# Margin comments on the selectivity of a diffusion-limited recess

A SiGe layer of thickness $h$ lies between two silicon layers and is etched sideways from an exposed edge. The etch leaves a slit of length $R$, the recess, along which the oxidant has to diffuse to reach the remaining SiGe. The result to be derived is

$$v_0t=R+\frac{kR^2}{2D},\qquad S_{\rm eff}=\frac{S}{1+kR/(2D)} .$$

Here $t$ is the etch time, $v_0$ the initial speed of the SiGe front, $k$ its surface consumption constant and $D$ the diffusion coefficient in the slit. The intrinsic selectivity $S$ is the ratio of the two etch speeds at equal oxidant concentration. The effective selectivity $S_{\rm eff}$ is the recess divided by the silicon thickness lost from one face at the mouth.

**1. Beside the premises.**

The coordinate $x$ runs from the mouth, $x=0$, to the front, $x=R(t)$, with $R(0)=0$. Amounts are counted per unit width of the slit. The oxidant concentration is $c(x,t)$, and its value at the front is $c_f$. Each silicon face has lost a thickness $\delta(x,t)$, so the local gap is $H=h+2\delta$. The loss at the mouth is $\delta_0$.

- **P1.** One oxidant controls both etches. The temperature is fixed, the liquid fills the slit and is at rest, the reagent that dissolves the oxide is in excess, and the products leave no film.
- **P2.** Both surface reactions are of first order. Per unit area and time, the flat SiGe front consumes $kc_f$ and a silicon face consumes $k_{\rm Si}c$. Removing a unit volume takes $N$ oxidant molecules for SiGe and $N_{\rm Si}$ for silicon.
- **P3.** A reservoir holds $c=c_0$ at the mouth. The outer end faces of the silicon are inert, so the mouth stays at $x=0$.
- **P4.** Transport is one-dimensional, with flux $J=-D\,\partial c/\partial x$ per unit cross-section. The walls are treated in the small-slope limit: they recede perpendicular to the layers, and their area is counted as its projection on the layer plane.
- **P5.** The concentration is quasi-steady: the oxidant stored in the liquid is left out of the balance.
- **P6.** In the oxidant balance the gap keeps the value $h$, $D$ is constant, and the consumption by the walls is left out.

Comment 10 removes P6, and comment 11 removes P5.

**2. Beside the two velocities, $k$ and $v_0$.**

Both have the dimension of a speed, but $k$ describes the uptake of oxidant and $v_0$ the motion of a solid surface. An advance $dR$ removes the volume $h\,dR$ and takes $Nh\,dR$ molecules. By P2 the front consumes $kc_fh\,dt$ molecules in the same interval. Equating the two gives

$$\frac{dR}{dt}=\frac{kc_f}{N}=v_0\frac{c_f}{c_0},\qquad v_0=\frac{kc_0}{N}. \tag{1}$$

The same count on a silicon face gives the speed $k_{\rm Si}c/N_{\rm Si}$. With $\beta=N_{\rm Si}/N$ this reads

$$\frac{\partial\delta}{\partial t}=\frac{v_0}{S}\frac{c}{c_0},\qquad S=\frac{k/N}{k_{\rm Si}/N_{\rm Si}}=\frac{\beta k}{k_{\rm Si}}. \tag{2}$$

Because both reactions have the same order, $S$ contains no concentration. It keeps its value at every depth of the slit.

**3. Beside the symbol $D$.**

Model the oxidant molecule as a hard sphere of radius $a$, with $2a<h$. Its centre can occupy a width $H-2a$ of the gap. Let $c$ be the concentration of centres in this accessible part. With no other interaction between molecule and wall, local equilibrium makes $c$ continuous at the mouth, as P3 requires.

Let the walls reduce the mobility along the slit by a constant factor $K$ from that in the free liquid, where the diffusion coefficient is $D_b$. The flow through a section is then $-KD_b(H-2a)\,\partial c/\partial x$. Division by the full gap gives the coefficient of P4:

$$D(H)=KD_b\left(1-\frac{2a}{H}\right). \tag{3}$$

Written without an argument, $D$ means $D(h)$. The constant $k$ is defined with respect to this same $c$ and to the full height $h$ of the front.

One may work instead with the concentration averaged over the whole gap, $\Phi c$, where $\Phi=1-2a/h$. The diffusion coefficient then becomes $KD_b$ and the consumption constant becomes $k/\Phi$. Their ratio is unchanged, so the two conventions give the same result provided each is used for both constants.

**4. Beside the linear concentration profile.**

By P5 and P6, no oxidant is stored or lost between mouth and front. The flux is therefore the same through every section, and $c$ is linear in $x$. The flux that arrives at the front equals the flux consumed there:

$$D\,\frac{c_0-c_f}{R}=kc_f .$$

Solving for $c_f$ and introducing the length $\ell=D/k$ gives

$$c_f=\frac{c_0}{1+R/\ell},\qquad c(x)=c_0\,\frac{\ell+R-x}{\ell+R}. \tag{4}$$

The flux is $J=c_0/(1/k+R/D)$. Its denominator is the sum of a reaction term $1/k$ and a transport term $R/D$. Their ratio is the Damköhler number $kR/D=R/\ell$, and $\ell$ is the recess at which the front sees half the reservoir concentration.

The height $h$ has cancelled, because the area that carries the flux equals the area that consumes it. At given $k$, the narrowness of the slit enters through the hindrance in (3).

**5. Beside the integration.**

Inserting (4) into (1) gives

$$\frac{dR}{dt}=\frac{v_0}{1+R/\ell}. \tag{5}$$

The variables separate as $(1+R/\ell)\,dR=v_0\,dt$. Integration from $R=0$ at $t=0$ yields the recess law

$$v_0t=R+\frac{R^2}{2\ell}=R+\frac{kR^2}{2D}. \tag{6}$$

Of the two roots of this quadratic, the one that vanishes at $t=0$ is

$$R=\ell\left(\sqrt{1+\frac{2v_0t}{\ell}}-1\right).$$

For $v_0t\ll\ell$, expansion of the square root gives $R\simeq v_0t$. For $v_0t\gg\ell$ the leading term is $R\simeq\sqrt{2\ell v_0t}=\sqrt{2Dc_0t/N}$, from which $k$ has dropped out.

**6. Beside the silicon loss.**

The silicon at the mouth is exposed from $t=0$, and by P3 it sees $c_0$ throughout. Equation (2) therefore integrates to $\delta_0=v_0t/S$. The front slows down as the slit lengthens, while this loss continues at a constant rate. Eliminating $t$ with (6) gives

$$\delta_0=\frac{R}{S}\left(1+\frac{kR}{2D}\right),\qquad S_{\rm eff}=\frac{R}{\delta_0}=\frac{S}{1+kR/(2D)}. \tag{7}$$

This is the result stated at the outset. The loss is counted per face: the mouth opens to $h+2\delta_0$, and a silicon sheet with a slit on each side thins by $2\delta_0$ at its outer end.

**7. Beside the factor 2.**

The front concentration in (4) contains $kR/D$, whereas (7) contains half of it. The two belong to different ratios. The ratio of the present speeds of the front and of the silicon at the mouth is

$$S_{\rm inst}=\frac{dR}{d\delta_0}=\frac{S}{1+R/\ell}. \tag{8}$$

Each increment $dR'$ of recess costs a silicon thickness $dR'/S_{\rm inst}(R')$. Adding the increments gives

$$\frac{1}{S_{\rm eff}}=\frac1R\int_0^R\frac{dR'}{S_{\rm inst}(R')}=\frac1S\left(1+\frac{R}{2\ell}\right).$$

Thus $S_{\rm eff}$ is the harmonic mean of $S_{\rm inst}$ over the recess. The factor 2 arises because the diffusion path, averaged over the advance of the front, is $R/2$. The instantaneous selectivity falls to $S/2$ at $R=\ell$, and the effective selectivity does so at $R=2\ell$.

**8. Beside the words "at the mouth".**

Silicon at depth $x$ is uncovered when the front passes it. From then on it sees the concentration (4), with the current front position $R'$ in place of $R$. By (5), the time spent on an advance $dR'$ is $(1+R'/\ell)\,dR'/v_0$. Equation (2) then gives

$$\delta(x)=\frac1S\int_x^R\frac{\ell+R'-x}{\ell+R'}\left(1+\frac{R'}{\ell}\right)dR'=\frac1S\int_x^R\left(1+\frac{R'-x}{\ell}\right)dR' .$$

In terms of the distance behind the front, $y=R-x$, the integral is

$$\delta=\frac1S\left(y+\frac{y^2}{2\ell}\right). \tag{9}$$

The wall is a parabola that moves with the front without changing shape. The loss increases with $y$, so it is greatest at the mouth, where (9) reproduces (7). The slope is also greatest there, with magnitude $(1+R/\ell)/S$. The small-slope premise P4 therefore amounts to $S_{\rm inst}\gg1$.

**9. Beside the choice of etchant.**

The concentration $c_0$ is absent from (7). Diluting the oxidant at fixed $k$, $k_{\rm Si}$ and $D$ lengthens the etch and leaves the silicon loss at a given recess unchanged.

To separate the two rate constants, substitute $k/S=k_{\rm Si}/\beta$ from (2) into (7):

$$\frac{1}{S_{\rm eff}}=\frac1S+\frac{k_{\rm Si}R}{2\beta D}. \tag{10}$$

Raising $k$ at fixed $k_{\rm Si}$ and $\beta$ reduces the first term and leaves the second as it is. The effective selectivity therefore stays below the ceiling $2\beta D/(k_{\rm Si}R)$, which it approaches as $k\to\infty$. Lowering $k_{\rm Si}$ at fixed $k$ reduces both terms in the same proportion.

If the permitted loss per face is $\delta_{\max}$, the permitted time is $S\delta_{\max}/v_0$. The root found in comment 5 gives the longest permitted recess:

$$R_{\max}=\ell\left(\sqrt{1+\frac{2S\delta_{\max}}{\ell}}-1\right). \tag{11}$$

It tends to $S\delta_{\max}$ when $S\delta_{\max}\ll\ell$, and to $\sqrt{2\ell S\delta_{\max}}$ in the opposite limit, where it grows as $\sqrt S$ at fixed $\ell$.

**10. Beside P6: the walls consume oxidant, and the slit widens.**

Keep P1 to P5 and restore both effects. The flow through a section is $-D(H)H\,\partial c/\partial x$, and the two walls remove $2k_{\rm Si}c$ per unit length. The balance is

$$\frac{\partial}{\partial x}\left[D(H)\,H\,\frac{\partial c}{\partial x}\right]=2k_{\rm Si}c .$$

Seek a solution that moves with the front, $\delta=f(y)$ and $c=c_f(t)\,u(y)$, with $f(0)=0$ and $u(0)=1$. A prime on $f$ or $u$ denotes $d/dy$. By (1), $\partial\delta/\partial t=f'v_0c_f/c_0$, and comparison with (2) gives $u=Sf'$. Since $k_{\rm Si}S=\beta k$, the balance becomes

$$\left[D(H)\,H\,u'\right]'=2\beta k f' .$$

At the front $H=h$, and the flux condition is $Du'(0)=k$. One integration gives $D(H)Hu'=k(h+2\beta f)$, or

$$Sf''=\frac{k}{D(H)}\,\frac{h+2\beta f}{h+2f},\qquad f(0)=0,\quad Sf'(0)=1 . \tag{12}$$

Neither $R$ nor $t$ appears in (12), so the trial form is consistent. The mouth condition is met by $c_f=c_0/u(R)$. Equation (1) then integrates to $v_0t=Sf(R)$, and the loss at the mouth is $\delta_0=f(R)$.

For $\beta=1$ and constant $D$, the right side of (12) is $1/\ell$. Two integrations return (9), and with it (6) and (7). **Wall consumption and widening cancel in this case, whatever the ratio $\delta_0/h$.** The reason is that the cavity beyond a fixed section gains volume at the rate $H\,dR/dt$. It draws the flow $NH\,dR/dt$ through an opening of height $H$, so the flux is the same in every section, as comment 4 had it.

Now keep $\beta=1$ and let $D$ increase with the gap according to (3). By (12), $f$ is increasing, so $H\ge h$ and $Sf''\le k/D(h)$. Integrating twice shows that the loss does not exceed the value in (7). The gap therefore does not exceed $H_*=h+2\delta_0$, with $\delta_0$ taken from (7), and so $Sf''\ge k/D(H_*)$. Integrating this inequality twice as well gives

$$\frac{S}{1+kR/[2D(h)]}\le S_{\rm eff}\le\frac{S}{1+kR/[2D(H_*)]}. \tag{13}$$

The value between these bounds follows from a quadrature. From $u=Sf'$ and $u'=k/D(H)$ we have $d(u^2)/df=2Sk/D(H)$. Integrating with (3), and then using $dy=S\,df/u$, gives

$$u^2=1+\frac{2Sk}{KD_b}\left[f+a\ln\left(1+\frac{2f}{h-2a}\right)\right],\qquad R=S\int_0^{\delta_0}\frac{df}{u(f)}. \tag{14}$$

**11. Beside P5: the slit stores oxidant.**

Keep P6. By comment 3 the slit stores $\Phi hc$ molecules per unit length, so the time-dependent equation is $\Phi\,\partial c/\partial t=D\,\partial^2c/\partial x^2$. The flux at the front now feeds the reaction and also fills the newly opened volume. With $\dot R=dR/dt$, the condition there is $-D\,\partial c/\partial x=(k+\Phi\dot R)c_f$.

Define the moment $M=\Phi\int_0^Rxc\,dx$. The Leibniz rule and an integration by parts give

$$\frac{dM}{dt}=\Phi Rc_f\dot R-R(k+\Phi\dot R)c_f+D(c_0-c_f)=-kRc_f+D(c_0-c_f).$$

By (1), $c_f=N\dot R/k$, so every term can be integrated in time:

$$Dc_0t=\frac{DN}{k}R+\frac N2R^2+M .$$

Multiplication by $k/(DN)$ shows that the right side of (6) gains the term $M/(N\ell)$. The maximum principle for the diffusion equation, with $c_0$ at the mouth and a sink at the front, gives $0\le c\le c_0$. Hence $0\le M\le\Phi c_0R^2/2$. The relation $\delta_0=v_0t/S$ still holds, and with $\varepsilon=\Phi c_0/N$ we obtain

$$\frac{S}{1+(1+\varepsilon)R/(2\ell)}\le S_{\rm eff}\le\frac{S}{1+R/(2\ell)}. \tag{15}$$

Storage thus raises the silicon loss at a given recess by a fraction of at most $\varepsilon R/(2\ell+R)$, which is smaller than $\varepsilon$ at every length.

**12. Beside the numbers: a slit of 5 nm.**

Take $h$ = 5 nm and a target recess of 100 nm. The following are assumed parameters of a model etchant and stack, and the results belong to this model:

- Transport: $D_b$ = 10⁻⁵ cm²/s, $a$ = 0.5 nm and $K$ = 0.1.
- Reaction: $k$ = 0.2 cm/s, $S$ = 250 and $\beta$ = 1.
- Supply and demand: $c_0$ = 5 × 10¹⁶ cm⁻³ and $N$ = 10²³ cm⁻³.

Equation (3) gives $D$ = 8.00 × 10⁻⁷ cm²/s, so $\ell$ = 40 nm. Equation (1) gives $v_0$ = 1 nm/s. Equations (4) and (6) to (8) then describe the progress of the etch:

| $R$ (nm) | $t$ (s) | $c_f/c_0$ | $\delta_0$ (nm) | $S_{\rm inst}$ | $S_{\rm eff}$ |
|---|---|---|---|---|---|
| 20 | 25 | 0.667 | 0.100 | 167 | 200 |
| 60 | 105 | 0.400 | 0.420 | 100 | 143 |
| 100 | 225 | 0.286 | 0.900 | 71.4 | 111 |

At the target recess the greatest wall slope is 0.0140, and the mouth has opened to $H_*$ = 6.80 nm. If the hindrance is allowed to relax as the gap widens, (13) places $S_{\rm eff}$ between 111.1 and 115.1, and the quadrature (14) gives 112.2. For the slit of fixed gap, (15) limits the relative increase of the loss through storage to 2.2 × 10⁻⁷.

A permitted loss of 0.5 nm per face allows a recess of 67.7 nm by (11), against the 125 nm that the intrinsic selectivity would give. By (10), no increase of $k$ at fixed $k_{\rm Si}$ can lift the effective selectivity at the target recess above 200, which is less than the intrinsic value already assumed.

With unhindered diffusion, $D=D_b$, equation (7) would give $S_{\rm eff}$ = 227 at the target recess. With hindered diffusion, $kR/(2D)$ = 1.25, and each silicon face loses 0.900 nm at the mouth instead of $R/S$ = 0.400 nm. The selectivity falls from 250 to an effective 111, less than half its intrinsic value.

Equation (10) splits $1/S_{\rm eff}$ into an intrinsic term and a transport term, and the plot shows the second taking over as the recess grows, with $S$ = 250 and $\ell$ = 40 nm held fixed. The effective selectivity starts near $S$ and bends toward the ceiling $2\beta D/(k_{\rm Si}R)$; these two limits cross at $R=2\ell$ = 80 nm, where $S_{\rm eff}=S/2$. The instantaneous selectivity (8) lies below $S_{\rm eff}$ throughout, while with unhindered diffusion, $D=D_b$, the same fall of $S_{\rm eff}$ needs a recess 12.5 times as long.

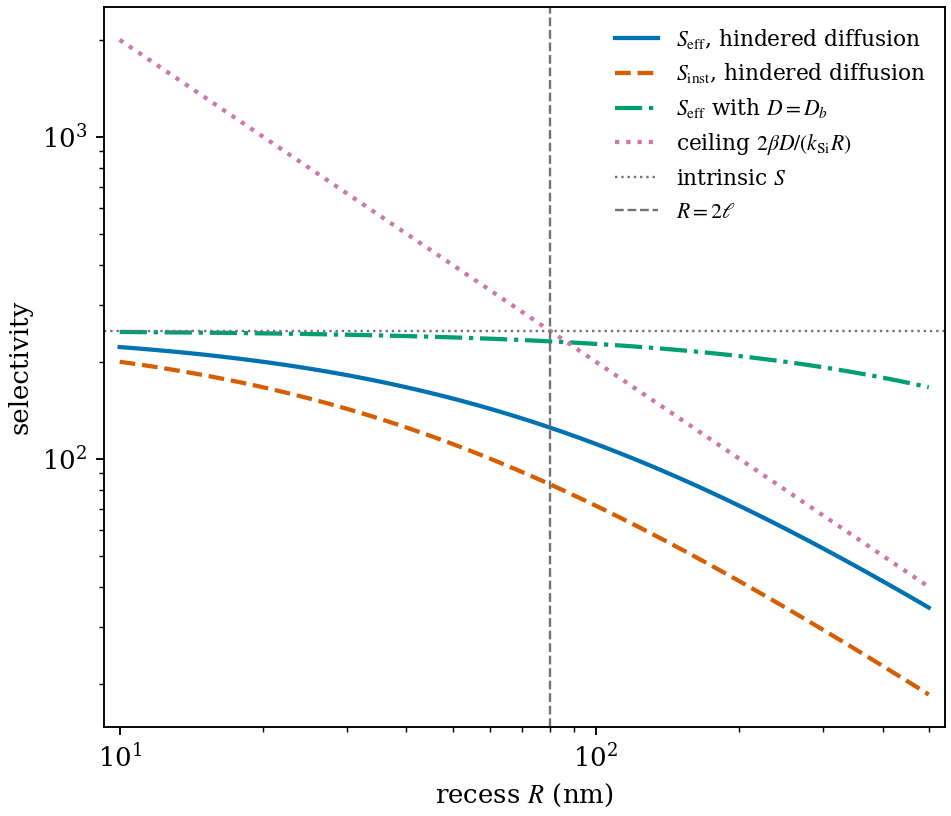

